# Trap depth from the bias slope of capture and emission times

An electron trap in a gate oxide switches between an empty and a filled state. Its mean capture time $\tau_c$ is the mean duration of an empty interval, and its mean emission time $\tau_e$ is the mean duration of a filled interval. The slope of $\ln(\tau_c/\tau_e)$ against gate voltage gives the depth $x$ of the trap:

$$
\frac{d\ln(\tau_c/\tau_e)}{dV_G}=-\frac{q}{kT}\left[s+(1-s)\frac{x}{t_{ox}}\right],\qquad s=\frac{d\psi_s}{dV_G}.
$$

This page derives the relation, solves it for $x$, and calculates $s$ for a p-type silicon body at threshold.

## Conventions and premises

The elementary charge is $q>0$, so an electron carries $-q$. The depth $x$ runs from the channel interface ($x=0$) to the gate ($x=t_{ox}$). The electrostatic potential $\psi$ is zero in the neutral silicon bulk, and $\psi_s$ is its value at the silicon surface. The gate voltage $V_G$ is measured from the body contact.

1. The trap has two charge states, which differ by one electron, and it exchanges electrons with the silicon but not with the gate electrode.
2. Source, drain and body share one Fermi level $E_F$ and one temperature $T$. The drain bias that serves to read the current is set to zero in the equations.
3. The oxide has a uniform permittivity $\varepsilon_{ox}$. Its other charges, the interface charges and the interface dipoles do not change with $V_G$.
4. The gate is an ideal conductor, so a change of $V_G$ appears in full at $x=t_{ox}$.
5. The internal free energies of the two trap states, including lattice relaxation and image energy, do not depend on $V_G$. The potential $\psi$ is the one without the charge of the trap itself.

## Step 1: from dwell times to an energy

Empty and filled intervals alternate. Over a long record the trap is therefore filled for the fraction

$$
f=\frac{\tau_e}{\tau_c+\tau_e},\qquad\text{so that}\qquad \frac{\tau_c}{\tau_e}=\frac{1-f}{f}.
$$

By premises 1 and 2 the trap is in equilibrium with a reservoir of electrons at $E_F$. Let $F_0$ and $F_1$ be the free energies of the empty and the filled state. The grand canonical distribution gives

$$
\frac{f}{1-f}=\exp\left(-\frac{F_1-F_0-E_F}{kT}\right).
$$

With the trap level defined as $E_T=F_1-F_0$, the two relations combine to

$$
\ln\frac{\tau_c}{\tau_e}=\frac{E_T-E_F}{kT}.
$$

Spin and orbital degeneracies are contained in $F_0$ and $F_1$. They add a constant to the logarithm and drop out of its slope.

## Step 2: from the energy to the local potential

If the empty trap has charge $Q_0$, the filled trap has charge $Q_0-q$. Their electrostatic energies are $Q_0\psi(x)$ and $(Q_0-q)\psi(x)$. The difference does not contain $Q_0$:

$$
E_T=E_T^{(0)}-q\,\psi(x).
$$

By premise 5, $E_T^{(0)}$ is independent of bias. The Fermi level is also fixed, because both $\psi$ and $V_G$ are referred to the body. Hence, between any two gate voltages,

$$
\Delta\ln\frac{\tau_c}{\tau_e}=-\frac{q}{kT}\,\Delta\psi(x).
$$

## Step 3: from the local potential to the depth

In the oxide, Poisson's equation reads $\varepsilon_{ox}\,\psi''(x)=-\rho(x)$. The charge density $\rho$ is the same at both gate voltages, so subtracting the two equations leaves

$$
\frac{d^2}{dx^2}\Delta\psi(x)=0.
$$

The change of potential is thus linear in $x$, even where fixed charge makes $\psi$ itself curved. Its end values are $\Delta\psi_s$ at $x=0$ and $\Delta V_G$ at $x=t_{ox}$; constant dipole steps cancel in the differences. Therefore

$$
\Delta\psi(x)=\Delta\psi_s+(\Delta V_G-\Delta\psi_s)\frac{x}{t_{ox}}.
$$

Inserting this into the result of step 2 and dividing by $\Delta V_G$ gives, in the limit $\Delta V_G\to0$, the relation at the top of the page.

For a finite bias step, define the two dimensionless slopes

$$
\bar s=\frac{\Delta\psi_s}{\Delta V_G},\qquad
\bar w=-\frac{kT}{q}\,\frac{\Delta\ln(\tau_c/\tau_e)}{\Delta V_G}.
$$

Then $\bar w=\bar s+(1-\bar s)x/t_{ox}$, and for $\bar s\neq1$

$$
\boxed{\;x=t_{ox}\,\frac{\bar w-\bar s}{1-\bar s}\;}
$$

No linearisation in $\Delta V_G$ was used, so the boxed formula holds for finite steps when $\bar s$ is the slope over the same step.

## Step 4: the surface-potential slope

Let $z$ run from the interface into the silicon, and let $Q=-\varepsilon_s\,d\psi/dz|_{z=0}$. By Gauss's law the silicon charge per area is $-Q$. Since the interface charge is constant, the displacement changes equally on both sides of the interface:

$$
C_{ox}(\Delta V_G-\Delta\psi_s)=\Delta Q,\qquad C_{ox}=\frac{\varepsilon_{ox}}{t_{ox}}.
$$

With $C_s=dQ/d\psi_s$, the limit of a small step is

$$
s=\frac{C_{ox}}{C_{ox}+C_s}.
$$

To find $Q$, take a uniformly doped p-type body with classical Boltzmann carriers. Its bulk densities are $p_0$ for holes and $n_0=n_i^2/p_0$ for electrons, and the ionised acceptors have density $p_0-n_0$. Write $u=q\psi/kT$ and $u_F=\ln(p_0/n_i)$, so that $n_0/p_0=e^{-2u_F}$. The charge density in the silicon is

$$
\rho_s=q\left[p_0(e^{-u}-1)-n_0(e^{u}-1)\right].
$$

Multiply $\varepsilon_s\,d^2\psi/dz^2=-\rho_s$ by $d\psi/dz$ and integrate from the bulk, where $\psi$ and $d\psi/dz$ vanish, to the surface:

$$
\frac{\varepsilon_s}{2}\left(\frac{d\psi}{dz}\right)^2=-\int_0^{\psi_s}\rho_s\,d\psi=kT\,p_0\,G(u_s),
$$

$$
G(u)=e^{-u}+u-1+e^{-2u_F}\left(e^{u}-u-1\right).
$$

Here $u_s=q\psi_s/kT$. For $u_s>0$ this yields

$$
Q=\sqrt{2\varepsilon_s kT p_0\,G(u_s)},\qquad
C_s=\frac{q}{kT}\sqrt{2\varepsilon_s kTp_0}\;\frac{G'(u_s)}{2\sqrt{G(u_s)}}.
$$

The derivative $G'(u)=1-e^{-u}+e^{-2u_F}(e^u-1)$ is positive for $u>0$. Hence $C_s>0$ and $0<s<1$. A trap inside the oxide must then give $\bar s<\bar w<1$; a measured $\bar w$ outside this interval contradicts at least one premise or input.

Define threshold by $\psi_s=2\phi_F$ with $\phi_F=kT\,u_F/q$. At this point $u_s=2u_F$, and substitution gives

$$
G=2u_F\left(1-e^{-2u_F}\right),\qquad G'=2\left(1-e^{-2u_F}\right).
$$

The silicon capacitance at threshold is therefore

$$
C_s=\sqrt{\frac{q\,\varepsilon_s\,p_0\left(1-e^{-2u_F}\right)}{\phi_F}}.
$$

A depletion layer with charge density $-qp_0$ and no inversion electrons has $Q_D=\sqrt{2q\varepsilon_sp_0\psi_s}$. Its capacitance at the same surface potential is

$$
C_D=\left.\frac{dQ_D}{d\psi_s}\right|_{2\phi_F}=\frac12\sqrt{\frac{q\,\varepsilon_s\,p_0}{\phi_F}}.
$$

Apart from the factor $\sqrt{1-e^{-2u_F}}$, this is half of $C_s$. The inversion electrons therefore belong in the calculation of $s$ at threshold.

## Step 5: how errors reach the depth

Differentiating the boxed formula gives

$$
\frac{\partial x}{\partial\bar s}=-\frac{t_{ox}-x}{1-\bar s},\qquad
\frac{\partial x}{\partial\,\Delta\ln(\tau_c/\tau_e)}=-\frac{kT}{q\,\Delta V_G}\,\frac{t_{ox}}{1-\bar s}.
$$

Both contain $1/(1-\bar s)$. The closer $\bar s$ is to 1, the more an error in the times or in $\bar s$ shifts the depth. An overestimate of $\bar s$ moves an interior trap toward the channel.

## Illustration: a SiON-gated silicon transistor near threshold

The model transistor has a uniform SiON layer and a p-type silicon body. The dwell times are constructed readings at two gate voltages, placed symmetrically about the threshold voltage $V_T$.

| Quantity | Value |
|---|---|
| Temperature | 300 K |
| SiON thickness $t_{ox}$ | 3 nm |
| SiON relative permittivity, assumed | 5 |
| Bulk hole density $p_0$ | 3 × 10¹⁷ cm$^{-3}$ |
| Intrinsic density $n_i$, assumed | 10¹⁰ cm$^{-3}$ |
| Si relative permittivity (compiled value, Ioffe Institute) | 11.7 |

| Gate voltage | $\tau_c$ (ms) | $\tau_e$ (ms) |
|---|---|---|
| $V_T$ − 20 mV | 20 | 5 |
| $V_T$ + 20 mV | 8 | 7.9 |

**Slope of the times.** The logarithm $\ln(\tau_c/\tau_e)$ changes by −1.374 over a step of 40 mV. With $kT/q$ = 25.85 mV, this gives $\bar w$ = 0.8878.

**Slope of the surface potential.** The bulk potential is $\phi_F$ = 0.445 V. At threshold $C_s/C_{ox}$ = 0.227, so the local slope is $s$ = 0.8152. For the finite step, the surface potential at each gate voltage follows from

$$
V_G-V_T=\psi_s-2\phi_F+\frac{Q(\psi_s)-Q(2\phi_F)}{C_{ox}}.
$$

Solving this equation twice gives $\Delta\psi_s$ = 32.48 mV and $\bar s$ = 0.8119.

**Depth.** The boxed formula gives $x/t_{ox}$ = 0.404, hence

$$x=t_{ox}\,\frac{\bar w-\bar s}{1-\bar s}$$

with the value **$x$ = 1.21 nm** from the channel interface. The condition $\bar s<\bar w<1$ is satisfied.

**Sensitivity.** If $\tau_c$ at the upper gate voltage were 1 % longer, $x$ would fall by 0.10 nm. If the inversion electrons were left out, the local slope at threshold would become $C_{ox}/(C_{ox}+C_D)$ = 0.8982. Used in place of $\bar s$, it would give $x$ = −0.31 nm, a negative depth outside the oxide. In this model, the charge of the inversion layer thus decides whether the same readings place the trap inside the SiON.

Step 4 gives the local slope $s$ at any surface potential, plotted here with and without the inversion electrons for the model transistor at 300 K, with $t_{ox}$ = 3 nm, $p_0$ = 3 × 10¹⁷ cm$^{-3}$ and the other material values of the table. The two curves nearly coincide at low $\psi_s$ but are already clearly apart at threshold. Beyond it, the slope with inversion electrons falls steeply, while the depletion slope stays almost constant.

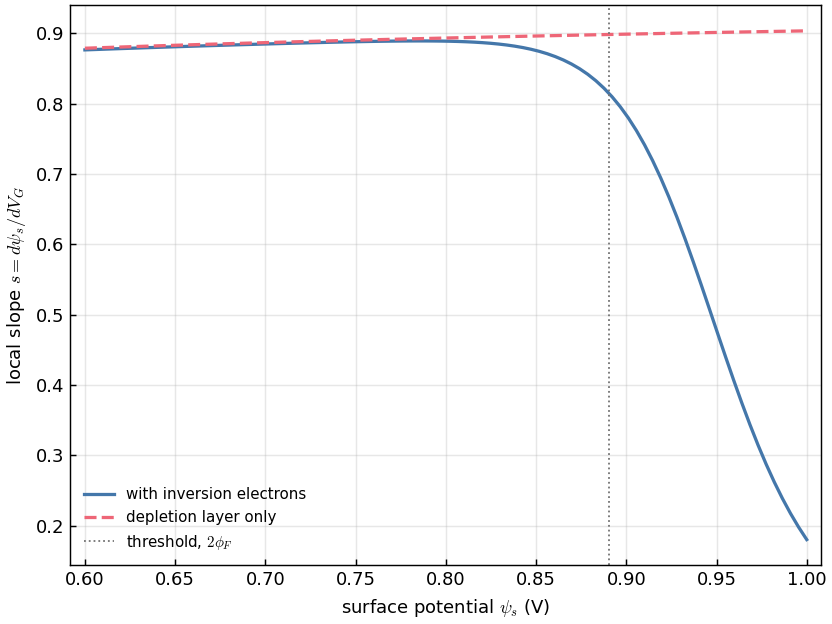

